# The best absorbance for the bottom of an EUV resist, when electrons carry the energy away

A resist film of thickness $T$ has absorption coefficient $\alpha$, defined for intensity with natural logarithms. EUV light of fixed fluence $\Phi$ (energy per area) enters it at normal incidence and is not reflected at either face. If each photon's energy stays at the depth where the photon was absorbed, the energy density at the bottom is

$$E_{\rm loc}(T)=\Phi\,\alpha\,e^{-\alpha T}.$$

At fixed $\Phi$ and $T$,

$$\frac{dE_{\rm loc}}{d\alpha}=\Phi\,(1-\alpha T)\,e^{-\alpha T}.$$

The derivative is positive below $\alpha T=1$ and negative above it, so the maximum lies at $\alpha T=1$. There the film transmits $1/e$ of the light, and the energy density at the top is $e$ times that at the bottom.

The assumption examined here is the word "stays". An absorbed EUV photon releases an electron, and the electron and its secondaries deposit the energy along their paths. Without the assumption of local deposition, the optimum depends on two further quantities: the distance over which electrons carry energy, and the absorption of the layer under the resist.

## Where the assumption enters

Absorption and deposition are two separate steps. The first gives the absorbed energy density $A(z)$ at depth $z$. The second moves that energy. Let $g(u)$ be the probability density that energy absorbed in one plane is deposited a distance $u$ away along the film normal. Then

$$E(z)=\int A(z')\,g(z-z')\,dz'.$$

The local result follows when $g$ is a delta function, because then $E=A$. Replacing it by a kernel of finite width needs these premises:

- $g$ is even and integrates to 1, and it falls off fast enough for the integrals below to converge.
- The resist and the underlayer have the same $g$, and the boundary between them does not deflect electrons.
- Electrons that leave through the top surface do not return.
- The underlayer is much thicker than the width of $g$ and has absorption coefficient $\beta$.
- A change of $\alpha$ leaves $g$ and $\beta$ unchanged.

The absorbed energy density is $\Phi\alpha e^{-\alpha z}$ in the resist and $\Phi\beta e^{-\alpha T}e^{-\beta(z-T)}$ in the underlayer.

## Why the bottom is more sensitive than the interior

Consider first a plane at depth $z$ deep inside the film, far from both faces compared with the width of $g$. It receives energy from above and from below:

$$E(z)=\Phi\alpha e^{-\alpha z}\int_{-\infty}^{\infty}g(u)\,e^{\alpha u}\,du
=\Phi\alpha e^{-\alpha z}\left(1+\tfrac12\alpha^2\langle u^2\rangle+\dots\right).$$

The term linear in $\alpha u$ vanishes because $g$ is even. The plane gains from the brighter side above what it lacks from the dimmer side below, and a correction of second order remains.

At the bottom face this cancellation fails. The resist lies on one side, and a layer with a different absorption coefficient lies on the other. The linear term survives, and a correction that does not contain the transport distance appears as well.

## The first correction

Set $z=T$ and let $u>0$ be the distance from the interface to the source, upward in the resist and downward in the underlayer. The two contributions add to

$$E(T)=\Phi e^{-\alpha T}\left[\alpha\int_0^{T}g(u)e^{\alpha u}du+\beta\int_0^{\infty}g(u)e^{-\beta u}du\right].$$

When $T$ is much larger than the width of $g$, the upper limit $T$ may be replaced by infinity. Define the mean transport distance along the normal,

$$m=\langle|u|\rangle=2\int_0^\infty u\,g(u)\,du .$$

Half of the kernel lies on each side, so to first order in $m$

$$\int_0^\infty g\,e^{\alpha u}du=\tfrac12(1+\alpha m),\qquad
\int_0^\infty g\,e^{-\beta u}du=\tfrac12(1-\beta m).$$

Insert these and use $\alpha^2-\beta^2=(\alpha+\beta)(\alpha-\beta)$:

$$E(T)=\tfrac12\,\Phi\,e^{-\alpha T}(\alpha+\beta)\,\bigl[1+(\alpha-\beta)m\bigr].$$

The logarithmic derivative with respect to $\alpha$ vanishes when

$$\frac{1}{\alpha+\beta}+\frac{m}{1+(\alpha-\beta)m}=T .$$

To first order in $m$ the second term is $m$. Hence $\alpha+\beta=1/(T-m)$, and

$$\boxed{\;\alpha T=1-\beta T+\frac{m}{T}\;}$$

to first order in $m/T$. The two corrections have opposite signs.

**The term $+m/T$** comes, for a transparent underlayer, from transport within the resist. Energy that reaches the bottom from above was absorbed, on average, a distance $m$ higher up. The light had to cross $T-m$ instead of $T$, and a shorter path favors a larger $\alpha$.

**The term $-\beta T$** comes from electrons released in the underlayer. Their number is proportional to the light that the resist transmits, $e^{-\alpha T}$. A more absorbing resist reduces this supply, which favors a smaller $\alpha$.

The second term does not contain $m$. However short the transport distance is, half of the kernel of a point exactly on the interface lies in the underlayer, so $E(T)$ tends to $\tfrac12\Phi e^{-\alpha T}(\alpha+\beta)$ as $m\to0$. The transport distance sets how far this influence reaches into the resist, as shown further below.

## A kernel that can be solved

An exponential kernel tests the expansion and supplies the higher orders:

$$g(u)=\frac{1}{2\lambda}e^{-|u|/\lambda},\qquad m=\lambda .$$

For $\alpha\lambda<1$ the resist integral is

$$\int_0^T g\,e^{\alpha u}du=\frac{1-e^{-(1-\alpha\lambda)T/\lambda}}{2(1-\alpha\lambda)} .$$

Drop the exponential in the numerator, which represents the missing resist above the top surface. The two contributions then combine into a single product, because the terms in $\alpha\beta\lambda$ cancel:

$$E(T)=\frac{\Phi e^{-\alpha T}}{2}\left[\frac{\alpha}{1-\alpha\lambda}+\frac{\beta}{1+\beta\lambda}\right]
=\frac{\Phi e^{-\alpha T}}{2}\,\frac{\alpha+\beta}{(1-\alpha\lambda)(1+\beta\lambda)} .$$

Write $x=\alpha T$, $b=\beta T$ and $\varepsilon=\lambda/T$. The condition for a stationary value is

$$(x+b)(1-\varepsilon x)=1+\varepsilon b ,$$

a quadratic equation whose smaller root is

$$x=\frac{1-\varepsilon b-\sqrt{(1+\varepsilon b)(1+\varepsilon b-4\varepsilon)}}{2\varepsilon}.$$

The derivative of $E(T)$ changes from positive to negative at this root, so it is a maximum. At the larger root the exponent $(1-\alpha\lambda)T/\lambda$ equals the sum of the smaller root and $b$. The dropped exponential is then not small, and the larger root is discarded.

For small $\varepsilon$ the smaller root becomes $x=1-b+\varepsilon$, in agreement with the boxed result. For a transparent underlayer, $b=0$, it reduces to

$$x=\frac{1-\sqrt{1-4\varepsilon}}{2\varepsilon}=1+\varepsilon+2\varepsilon^2+\dots$$

If the blur is described by a Gaussian kernel of standard deviation $\sigma$ instead, the first-order result needs its mean distance, $m=\sigma\sqrt{2/\pi}$.

## Size of the correction in a 50 nm film

Take a model organic resist with $T=$ 50 nm and an assumed transport length $\lambda=$ 3 nm. A Gaussian kernel with the same mean distance has $\sigma=$ 3.76 nm. The expansion parameter is $\varepsilon=$ 0.0600.

Two underlayers are compared. The first is transparent, $\beta=0$. The second has an assumed absorption coefficient $\beta=$ 0.004 nm⁻¹, which gives $\beta T=$ 0.200. The numbers below belong to this model and change with its two assumed parameters.

The boxed formula gives

- transparent underlayer: $\alpha T=$ 1.06;
- absorbing underlayer: $\alpha T=$ 0.860.

The root of the quadratic includes the higher orders in $\varepsilon$. It gives the values in the table.

| Quantity | Local deposition | Transport, transparent underlayer | Transport, absorbing underlayer |
|---|---:|---:|---:|
| Optimum $\alpha T$ | 1 | 1.069 | 0.8676 |
| Optimum $\alpha$ (nm⁻¹) | 0.0200 | 0.0214 | 0.0174 |
| Transmitted fraction | 0.368 | 0.344 | 0.420 |
| Top-to-bottom energy ratio | 2.72 | 2.56 | 1.76 |

With the transparent underlayer the optimum absorbance rises by 6.9 percent. With the absorbing underlayer it falls by 13 percent. The sign of the correction therefore depends on the layer under the resist.

The transport length $\lambda$ is varied in the plot of the optimum $\alpha T$, with $T=$ 50 nm held fixed and $\beta$ either zero or 0.004 nm⁻¹. Both optima rise with $\lambda$, but over the plotted range the one for the transparent underlayer stays above the local value and the one for the absorbing underlayer stays below it. The boxed first-order formula falls increasingly short of the root of the quadratic as $\lambda$ grows.

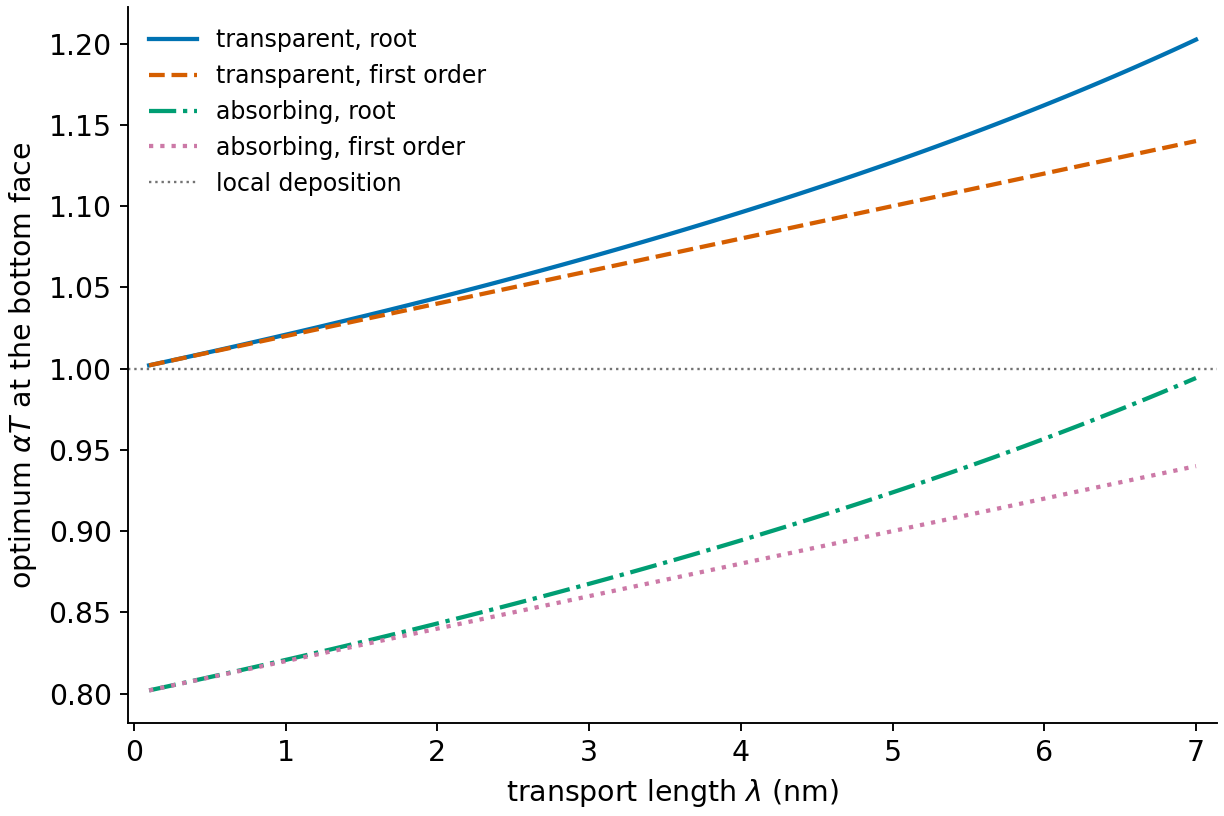

The exponential dropped from the resist integral can be checked at the optimum. With the transparent underlayer it equals 1.7 × 10⁻⁷, to be compared with 1.

### The underlayer that leaves the optimum in place

The two shifts cancel for one value of $\beta$. Setting $x=1$ in the quadratic condition gives

$$(1+b)(1-\varepsilon)=1+\varepsilon b\quad\Rightarrow\quad b=\frac{\varepsilon}{1-2\varepsilon}.$$

In the model film this is $\beta=$ 0.00136 nm⁻¹. A more strongly absorbing underlayer puts the optimum below $\alpha T=1$, and a more weakly absorbing one puts it above.

## What the shift costs

For the energy density at the bottom, the cost of keeping the old target is the difference between its value there and at the new optimum. For the transparent underlayer, apart from a constant,

$$\ln E(T)=\ln x-x-\ln(1-\varepsilon x).$$

Its first derivative vanishes at the optimum. Its second derivative there is $-1$ to leading order. The old target $x=1$ lies a distance $\varepsilon$ from the optimum, so the fractional loss is

$$\frac{\Delta E}{E}=\frac{\varepsilon^2}{2}$$

to leading order. A first-order shift of the optimum costs a second-order amount of energy.

Without this expansion, the model film formulated at $\alpha T=1$ loses 0.21 percent of the best attainable bottom energy density over the transparent underlayer. Over the absorbing underlayer it loses 0.71 percent. Both losses are below one percent.

For both underlayers of the model film, the level of the bottom energy density changes by a larger fraction than the position of its maximum. At $\alpha T=1$, its ratio to the local value $\Phi\alpha e^{-\alpha T}$ is

$$\frac{E(T)}{E_{\rm loc}(T)}=\frac{1+b}{2(1-\varepsilon)(1+\varepsilon b)} .$$

This ratio is 0.532 for the transparent underlayer and 0.631 for the absorbing one. The transparent layer accepts electrons from the resist and returns none of its own. 

## The top-to-bottom ratio

The local result also states that the top receives $e$ times the energy density of the bottom. Transport changes both ends. At the top surface the resist lies on one side and there is no source on the other:

$$E(0)=\Phi\alpha\int_0^\infty g\,e^{-\alpha u}du=\frac{\Phi\alpha}{2(1+\alpha\lambda)} ,$$

again with the far limit of the film extended to infinity. Division by $E(T)$ gives

$$\frac{E(0)}{E(T)}=\frac{\alpha}{\alpha+\beta}\,e^{\alpha T}\,\frac{(1-\alpha\lambda)(1+\beta\lambda)}{1+\alpha\lambda}.$$

For a transparent underlayer, insert the first-order optimum $\alpha T=1+\varepsilon$. The exponential contributes a factor $e(1+\varepsilon)$ and the fraction contributes $1-2\varepsilon$, so

$$\frac{E(0)}{E(T)}=e\,(1-\varepsilon)$$

to first order. The ratio falls although the film absorbs more. The last row of the table gives the values without this expansion.

## How far the interface reaches into the resist

The corrected optimum applies to the bottom face itself. At a height $y$ above it, energy from a source at depth $u$ in the underlayer must travel $y+u$. With the exponential kernel,

$$E_{\rm under}(y)=\Phi\beta e^{-\alpha T}\,\frac{e^{-y/\lambda}}{2(1+\beta\lambda)} .$$

The underlayer's contribution thus decays over the length $\lambda$. At $y=$ 10 nm in the model film, 3.6 percent of its value at the interface is left.

Deep inside the film the exponential kernel has $\langle u^2\rangle=2\lambda^2$, and its full integral gives

$$E(z)=\frac{\Phi\alpha e^{-\alpha z}}{1-\alpha^2\lambda^2}.$$

The absorption coefficient that maximizes the energy density at this depth satisfies

$$\alpha z=1+2\left(\frac{\lambda}{z}\right)^2$$

to leading order. For the middle of the model film, $z=T/2$, the correction is 0.029. It contains no $\beta$, because the underlayer's electrons do not reach this plane to the order considered.

The depth that limits the process therefore decides which formula to use. If the limit is set at the bottom face itself, the target is $\alpha T=1-\beta T+m/T$ to first order in $m/T$. If it is set by a plane many transport lengths above the underlayer, the local rule applied to that plane's depth has a correction of second order in $\lambda/z$.